# Delta kick, oscillator strengths and deposited energy: comments in the margin

**Conventions and premises.** Atomic units are used ($\hbar=m=e=4\pi\varepsilon_0=1$), and the electron has charge $-1$. The nuclei are fixed. The $N$ electrons occupy real, orthonormal Kohn-Sham spin orbitals $\varphi_i$ with energies $\varepsilon_i$. The empty orbitals are $\varphi_a$, with $\varepsilon_a>\varepsilon_i$ for every pair. A large box with hard walls makes the levels discrete. The functional is adiabatic:

$$E[\{\psi\}]=\sum_i\langle\psi_i|\tfrac12p^2+v_{\rm ext}|\psi_i\rangle+E_{\rm Hxc}[n],\qquad h=\tfrac12p^2+v_{\rm ext}+v_{\rm Hxc}[n],$$

where $v_{\rm Hxc}$ is the functional derivative of $E_{\rm Hxc}$ at the instantaneous density. All potentials are local until comment 7. A field $\mathcal E(t)$ along $x$ adds $+\mathcal E(t)\,x$ to $h$. The electronic dipole is $\mu=-\sum_i\langle x\rangle_i$, and $\delta\mu$ is its change from the ground state.

## 1. "The kick multiplies each orbital by a phase"

*Why may $h$ be ignored during the kick?* Replace $\kappa\,\delta(t)$ by a pulse $\mathcal E=\kappa\,\dot\theta(t)$, where $\theta$ rises smoothly from 0 to 1 within a time $\tau$. Write $\psi_i=e^{-i\kappa\theta x}\chi_i$. Differentiation gives

$$i\dot\psi_i=\kappa\dot\theta\,x\,\psi_i+e^{-i\kappa\theta x}\,i\dot\chi_i .$$

The first term cancels the field term of the Kohn-Sham equation. What remains is

$$i\dot\chi_i=\Big[\tfrac12(\mathbf p-\kappa\theta\,\mathbf e_x)^2+v_{\rm ext}+v_{\rm Hxc}\Big]\chi_i .$$

No $\dot\theta$ is left, so for smooth orbitals $\chi_i$ changes by an amount of order $\tau$. As $\tau\to0$,

$$\psi_i(0^+)=e^{-i\kappa x}\varphi_i .$$

The density is the same before and after the kick, and so is $v_{\rm Hxc}$.

## 2. "The dipole starts with slope $N\kappa$"

*Where does the sign come from?* For local potentials $i[h,x]=p_x$, hence $\dot\mu=-\sum_i\langle p_x\rangle_i$. The phase shifts momentum:

$$e^{i\kappa x}p_x e^{-i\kappa x}=p_x-\kappa .$$

A real orbital that vanishes at the walls has $\langle p_x\rangle=0$. Each electron therefore has mean momentum $-\kappa$ after the kick, and the negative charge turns this into a positive slope:

$$\delta\dot\mu(0^+)=N\kappa .$$

No expansion in $\kappa$ was made. A correct initial slope is thus no evidence that $\kappa$ lies in the linear regime.

## 3. "The dipole is a sum of sines"

*Why does this survive when the Kohn-Sham potential itself moves?* Expand to first order in $\kappa$:

$$\psi_i(t)=e^{-i\varepsilon_it}\Big[\varphi_i+\kappa\sum_k c_{ki}(t)\,\varphi_k\Big].$$

Orthonormality requires $c_{ji}+c_{ij}^*=0$ for two occupied orbitals. Their contribution to the density, $\kappa\sum_{ij}\varphi_i\varphi_j(c_{ji}+c_{ji}^*)$, becomes zero after the labels in its second half are exchanged. The pairs $q=(i,a)$ remain. Let $\Delta$ be the diagonal matrix of $\varepsilon_a-\varepsilon_i$, let $x_q=\langle\varphi_a|x|\varphi_i\rangle$, and write $c_q=u_q+iv_q$ with real $u_q,v_q$. Then

$$\delta n=2\kappa\sum_q u_q\,\varphi_i\varphi_a .$$

Let $K_{qq'}$ be the matrix element of the kernel $\delta v_{\rm Hxc}/\delta n$ between the pair products $\varphi_i\varphi_a$ and $\varphi_j\varphi_b$, spins included. As a second functional derivative of $E_{\rm Hxc}$ the kernel is real and symmetric. Projection of the Kohn-Sham equation on $\varphi_a$ for $t>0$ gives

$$i\dot c=\Delta c+2Ku .$$

The imaginary and real parts are

$$\dot u=\Delta v,\qquad \dot v=-\Delta u-2Ku .$$

The kick, $e^{-i\kappa x}\approx1-i\kappa x$, sets $u(0)=0$ and $v(0)=-x$, with $x$ now the vector of the $x_q$. Put $u=\Delta^{1/2}y$. Then

$$\ddot y=-Cy,\qquad C=\Delta^2+2\Delta^{1/2}K\Delta^{1/2},\qquad \dot y(0)=-\Delta^{1/2}x .$$

The ground state is taken to be stable: $C$ has a complete set of real orthonormal eigenvectors $F_n$ with eigenvalues $\omega_n^2>0$. Hence

$$y(t)=-\sum_nF_n\,(F_n^{T}\Delta^{1/2}x)\,\frac{\sin\omega_nt}{\omega_n}.$$

Since $\delta\mu=-2\kappa\,x^{T}u=-2\kappa\,x^{T}\Delta^{1/2}y$,

$$\boxed{\;\delta\mu(t)=\kappa\sum_n f_n\frac{\sin\omega_nt}{\omega_n},\qquad f_n=2\,(F_n^{T}\Delta^{1/2}x)^2\ge0\;}$$

The kernel moves the frequencies and redistributes the strengths, while the form of the signal stays.

## 4. "The strengths add up to $N$"

*Why does the kernel drop out?* Completeness of the $F_n$ gives

$$\sum_nf_n=2\,x^{T}\Delta x=2\sum_{i,a}(\varepsilon_a-\varepsilon_i)\,x_{ai}^2 ,$$

which contains no $K$. To evaluate it, use $[h,x]=-ip_x$ and therefore $[x,[h,x]]=1$. The expectation value of this double commutator in $\varphi_i$, with a complete set inserted, is

$$2\sum_k(\varepsilon_k-\varepsilon_i)\,x_{ki}^2=1 .$$

Sum over the $N$ occupied orbitals. Terms with $k$ occupied cancel in pairs, because the energy difference changes sign under exchange and $x_{ki}^2$ does not. So

$$\sum_nf_n=N ,$$

in agreement with the slope of comment 2, since the sine series has slope $\kappa\sum_nf_n$ at $t=0$.

## 5. "Fourier transform and read off the spectrum"

*What makes the integral converge?* With $\delta\mu(\omega)=\alpha(\omega)\mathcal E(\omega)$ and time factor $e^{-i\omega t}$, the kick has $\mathcal E(\omega)=\kappa$ at all frequencies. The undamped sines need a factor $e^{-\eta t}$ with $\eta>0$:

$$\alpha(\omega)=\frac1\kappa\int_0^\infty\delta\mu(t)\,e^{i\omega t-\eta t}\,dt=\sum_n\frac{f_n}{\omega_n^2-(\omega+i\eta)^2}.$$

With $L(z)=\eta/[\pi(z^2+\eta^2)]$, the strength function becomes

$$S(\omega)=\frac{2\omega}{\pi}\,{\rm Im}\,\alpha(\omega)=\sum_nf_n\frac{\omega}{\omega_n}\big[L(\omega-\omega_n)-L(\omega+\omega_n)\big].$$

For $\eta\to0^+$ and $\omega>0$ this tends to $\sum_nf_n\,\delta(\omega-\omega_n)$.

*Does damping spoil the sum rule?* $S$ is even in $\omega$, so its integral over positive $\omega$ is half of that over $(-\Omega,\Omega)$ with $\Omega\to\infty$. Write $\omega=(\omega\mp\omega_n)\pm\omega_n$ in front of the two Lorentzians. The constants contribute $\omega_n+\omega_n$. The remainders are integrals of the odd function $zL(z)$ over intervals whose unbalanced end pieces have length $2\omega_n$. There $zL(z)$ falls as $1/\Omega$, so they vanish. Hence, for every $\eta>0$,

$$\int_0^\infty S(\omega)\,d\omega=\sum_nf_n=N .$$

## 6. "The kick deposits $N\kappa^2/2$"

*Which energy is meant, and why no interaction term?* It is the change of $E[\{\psi\}]$. The kick leaves the density as it was, so the external, Hartree and exchange-correlation energies do not change. The kinetic operator does:

$$e^{i\kappa x}\,\tfrac12p^2\,e^{-i\kappa x}=\tfrac12p^2-\kappa p_x+\tfrac12\kappa^2 .$$

With $\langle p_x\rangle=0$ in every orbital,

$$\boxed{\;W=\tfrac12N\kappa^2\;}$$

again without an expansion in $\kappa$. For $t>0$ the energy is conserved, because $\dot E=2\,{\rm Re}\sum_i\langle\dot\psi_i|h\psi_i\rangle=2\,{\rm Re}\sum_i i\langle\dot\psi_i|\dot\psi_i\rangle=0$.

*Why is it not field times slope, $N\kappa^2$?* While the field acts, $h\psi_i=i\dot\psi_i-\mathcal E x\psi_i$, and the same calculation gives $\dot E=\mathcal E\dot\mu$. During the pulse of comment 1 the slope grows as $\dot\mu=N\kappa\theta$ for $\tau\to0$. Therefore

$$W=\int\kappa\dot\theta\,N\kappa\theta\,dt=N\kappa^2\Big[\tfrac12\theta^2\Big]_0^1=\tfrac12N\kappa^2 .$$

The factor one half is the mean of a slope that rises from zero. In linear response the part of $\dot\mu$ that belongs to line $n$ is $f_n\kappa\theta$ during the pulse, so the field does the work $\tfrac12\kappa^2f_n$ on that line. The sum over lines is

$$W=\tfrac12\kappa^2\int_0^\infty S(\omega)\,d\omega .$$

## 7. "For local potentials"

*What changes if the potential is nonlocal?* Add to $h$ a fixed, real, Hermitian operator $V_{\rm nl}$ that does not commute with $x$, and define

$$d=\sum_i\langle\varphi_i|[x,[V_{\rm nl},x]]|\varphi_i\rangle .$$

The double commutator of comment 4 now sums to $N+d$, so $\sum_nf_n=N+d$, and the slope to first order is $(N+d)\kappa$. For the energy, expand

$$e^{i\kappa x}he^{-i\kappa x}=h+i\kappa[x,h]+\tfrac12\kappa^2[x,[h,x]]+\dots$$

The linear term has zero expectation value in real orbitals. To second order $W=\tfrac12(N+d)\kappa^2$. Slope, strength sum and energy thus shift together, and their mutual agreement does not show that $d=0$.

## 8. Numbers for a model of Na$_8$

The model has 8 valence electrons in a local potential. Its surface plasmon is assumed at 2.5 eV with an assumed strength $f_1=$ 6. One further line, assumed at 6 eV, takes the remaining $f_2=$ 2, as the sum rule demands. The kick has $\kappa=$ 0.2 nm$^{-1}$, and the response is taken as linear. All results belong to this model.

With units restored, the initial slope is

$$\frac{\delta\dot\mu(0^+)}{e}=\frac{N\hbar\kappa}{m},$$

which equals 0.185 nm/fs. The plasmon part of the dipole, divided by $e$, oscillates with amplitude $\hbar\kappa f_1/(m\omega_1)=$ 0.0366 nm. The static limit of comment 5, $\alpha(0)=\sum_nf_n/\omega_n^2$, corresponds to a polarizability volume of 0.111 nm$^3$.

For an assumed broadening $\hbar\eta=$ 0.1 eV, integration of $S$ from zero to 4 eV yields a strength of 5.74. This is less than $N$: the upper line lies above the window, and the Lorentzian tails reach beyond it.

The integration of $S$ from zero to an upper limit $\hbar\Omega$ is plotted for broadenings of 0.1 eV and 0.5 eV, with the lines held at 2.5 eV and 6 eV and their strengths at 6 and 2. The strength rises in one step per line, and the larger broadening smears the steps. Both curves head towards $N$, the broader one more slowly.

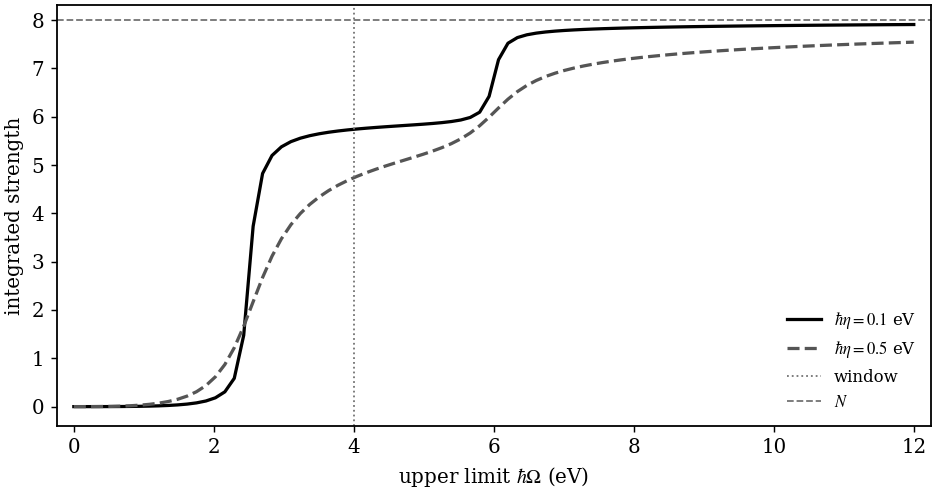

The deposited energy is

$$W=\frac12\,\frac{N\hbar^2\kappa^2}{m},$$

or 12.2 meV. That is 0.00488 of one plasmon quantum $\hbar\omega_1$. The field does 9.14 meV of this work on the plasmon line and 3.05 meV on the upper line.